# S 3p ionisation by angular momentum transfer: limits and scaling

## Premises and variables

I treat S $3p^4\,{}^3P$ going to S$^+$ $3p^3$ in the terms ${}^4S$, ${}^2D$ and ${}^2P$, in LS coupling, with unresolved fine structure, unpolarised atoms and dipole absorption of linearly polarised light. The angle $\theta$ is measured from the polarisation axis, and

$$\frac{d\sigma}{d\Omega}=\frac{\sigma}{4\pi}\left[1+\beta P_2(\cos\theta)\right].$$

The dipole operator takes $3p$ to an $s$ or $d$ wave with real radial integrals $R_0$, $R_2$. The electron-ion interaction then only adds phases $\varphi_L$ to the $d$ wave, one for each total orbital momentum $L$. The atom has $L_0=1$ and the ion $L_c=0,2,1$ for ${}^4S,{}^2D,{}^2P$.

**Dimensions.** With an energy-normalised continuum, $R_l^2$ is a length squared per energy, so $\alpha\hbar\omega R_l^2$ is an area and sets the scale of $\sigma$. A common factor in $R_0$ and $R_2$ cancels from $\beta$. What remains is

$$r=R_0/R_2,\qquad \Delta=\delta_2-\delta_0,\qquad \varphi_L,$$

where $\delta_l$ is the full phase of wave $l$, Coulomb part included.

## The incoherent sum

The transfer is $\mathbf j_t=\mathbf j_\gamma-\mathbf l=\mathbf L_c-\mathbf L_0$. I recouple the amplitude so that $M_0$ and $M_c$ enter through a 3j symbol of $L_c,j_t,L_0$. Its orthogonality removes the cross terms between different $j_t$ when I sum over $M_0$ and $M_c$:

$$\frac{d\sigma}{d\Omega}\propto\sum_{j_t}\sum_m\left|\sum_l(-i)^l e^{i\delta_l}A_l(j_t)\begin{pmatrix}l&1&j_t\\-m&0&m\end{pmatrix}Y_{lm}\right|^2 .$$

Hence $\sigma=\sum\sigma(j_t)$ and $\beta=\sum\sigma(j_t)\beta(j_t)/\sigma$, with $\sigma(j_t)\propto\sum_l|A_l(j_t)|^2$.

The ion and atom have opposite parity, so $l$ is even. This excludes $j_t=0$, which needs $l=1$. The rest are:

- $j_t=1$, favoured: $l=0$ and $2$ interfere.
- $j_t=2$, unfavoured: $l=2=j_t$. The 3j symbol is proportional to $m$, and $\sum_m m^2|Y_{2m}|^2\propto\sin^2\theta$, so $\beta(2)=-1$.
- $j_t=3$, favoured: the premises leave $l=2$ alone. The squared 3j symbol is proportional to $9-m^2$, which gives a distribution $\propto 2+\cos^2\theta$ and $\beta(3)=2/7$.

The reduced elements are $A_0(1)=-R_0$ and $A_2(j_t)=\sqrt2\,R_2\,a_{j_t}$, with

$$a_{j_t}=\sqrt{3(2j_t+1)}\sum_L(2L+1)\begin{Bmatrix}2&L_c&L\\1&1&j_t\end{Bmatrix}\begin{Bmatrix}2&L_c&L\\1&1&1\end{Bmatrix}e^{i\varphi_L}.$$

If all $\varphi_L$ are equal, 6j orthogonality leaves $j_t=1=l_0$ alone. In general $\sum|a_{j_t}|^2=1$, and

$$\beta=\frac{2|a_1|^2-4r\,\mathrm{Re}(a_1e^{i\Delta})-2|a_2|^2+\frac47|a_3|^2}{r^2+2}.$$

I put the weighted mean of the $\varphi_L$ into $\Delta$, the weights being the coefficients of $e^{i\varphi_L}$ in $a_1$.

## Regimes of $r$

With $a_1=1$ I recover the Cooper-Zare form

$$\beta_0=\frac{2-4r\cos\Delta}{r^2+2}.$$

For ${}^4S$ this holds whatever the phases, because $L_c=0$ permits only $j_t=1$ and each wave has a single $L$.

- Small $r$: $\beta_0=1-2r\cos\Delta-\tfrac12r^2+\dots$
- Large $r$: $\beta_0=-4\cos\Delta/r+2/r^2+\dots$

The $s$ and $d$ cross sections are equal at $|r|=\sqrt2$. For positive $r$ this crossover has $\beta_0=\tfrac12-\sqrt2\cos\Delta$.

## Regimes of kinetic energy

Let $\kappa=\sqrt{2E/E_h}$ be the electron's wave number in units of $1/a_0$, and $\tau$ the short-range part of $\Delta$. For an ion of unit charge the Coulomb phases $\arg\Gamma(l+1-i/\kappa)$ give

$$\Delta=\tau-\pi+\arctan\kappa+\arctan2\kappa .$$

The limits at fixed $r$ and $\tau$ are

$$\beta_0\to\frac{2+4r\cos\tau-12r\kappa\sin\tau}{r^2+2}\quad(\kappa\to0),$$

$$\beta_0\to\frac{2-4r\cos\tau-6r\sin\tau/\kappa}{r^2+2}\quad(\kappa\to\infty).$$

The leading interference term therefore reverses its sign between the two ends, unless $r\cos\tau=0$. The Coulomb part passes $-\pi/2$ where $2\kappa^2=1$. For $\tau=0$ the interference term changes sign there, at $E=E_h/4$, or 6.80 eV.

## Regimes of anisotropy

**${}^2P$.** Here $L=1,2$ carry weights $1/4$ and $3/4$. With $\varepsilon=\varphi_1-\varphi_2$, centring gives $\varphi_1=3\varepsilon/4$ and $\varphi_2=-\varepsilon/4$, so

$$a_1=\tfrac14\left(e^{3i\varepsilon/4}+3e^{-i\varepsilon/4}\right),\qquad |a_2|^2=\tfrac34\sin^2(\varepsilon/2),\qquad a_3=0.$$

For small $\varepsilon$ the first-order term cancels:

$$\beta=\beta_0-\frac{3(2-r\cos\Delta)}{8(r^2+2)}\,\varepsilon^2+\dots$$

One part of this comes from the new $j_t=2$ channel, the other from the weakened $j_t=1$ amplitude. For $|r|<2$ the correction is negative.

The opposite end is $\varepsilon=\pi$, where $|a_2|^2$ reaches $3/4$. With $\zeta=\pi-\varepsilon$,

$$\beta=\frac{-1-2r\cos(\Delta-\frac{\pi}{4})+\frac32r\zeta\sin(\Delta-\frac{\pi}{4})}{r^2+2}+\dots$$

The two $d$-wave transfers are equally strong at $\cos\varepsilon=-1/3$, that is at 109 degrees.

**${}^2D$.** Here $L=0,1,2$ contribute. Writing $x_L=e^{i\varphi_L}$,

$$a_1=\frac{4x_0+9x_1+7x_2}{20},$$

$$|a_2|^2=\frac{|4x_0+3x_1-7x_2|^2}{16\cdot15},\qquad |a_3|^2=\frac{7\,|2x_0-3x_1+x_2|^2}{3\cdot10^2}.$$

For small centred phases I replace $x_L$ by $\varphi_L$ in the last two expressions and call the results $v_2$ and $v_3$. Then

$$\beta=\beta_0-\frac{(4-2r\cos\Delta)v_2+(\frac{10}{7}-2r\cos\Delta)v_3}{r^2+2}+\dots$$

The same formula covers ${}^2P$ with $v_2=3\varepsilon^2/16$ and $v_3=0$. At large phases the triangle inequality bounds $|a_2|^2$ by 0.817, reached at $x_0=x_1=-x_2$, and $|a_3|^2$ by 0.840, reached at $x_0=-x_1=x_2$.

## Numbers for the three terms

These are results of a model. I assume $r=$ 0.7 and $\tau=$ 0.5 rad for all three terms and all energies. I also assume $\varepsilon=$ 0.8 rad for ${}^2P$, and $\varphi_0,\varphi_1,\varphi_2=$ 0.2, 0.3, −0.5 rad for ${}^2D$. The last three have zero weighted mean.

| $E$ (eV) | $\kappa$ | $\beta({}^4S)$ | $\beta({}^2D)$ | $\beta({}^2P)$ |
|---|---|---|---|---|
| 1 | 0.271 | 1.145 | 0.932 | 0.951 |
| 10 | 0.857 | 0.095 | -0.047 | -0.039 |
| 100 | 2.71 | -0.321 | -0.431 | -0.437 |

Between the first and last rows $\cos\Delta$ changes from negative to positive, so $\beta({}^4S)$ falls.

How does $\beta$ vary with kinetic energy for the three terms? The curves show the model with $r=$ 0.7, $\tau=$ 0.5 rad and the phases $\varphi_L$ of each term held at the values above. All three fall steeply to a shallow minimum near 100 eV, with ${}^4S$ highest throughout and ${}^2D$ and ${}^2P$ nearly coincident.

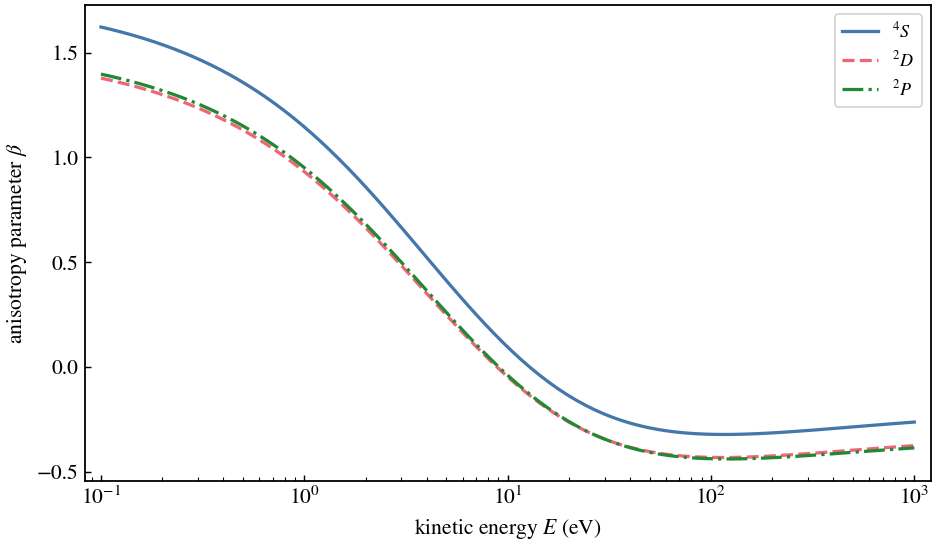

The unfavoured share of the cross section, $2|a_2|^2/(r^2+2)$, is 0.0914 for ${}^2P$ and 0.0863 for ${}^2D$. For ${}^2D$ the $j_t=3$ share is 0.0176. At fixed phases these shares scale as $1/(r^2+2)$, so they fall as $1/r^2$ once the $s$ wave dominates.

At 10 eV the small-phase formulas give -0.055 for ${}^2P$ and -0.051 for ${}^2D$, to be set against the middle row. Both corrections there lower $\beta$ from its ${}^4S$ value.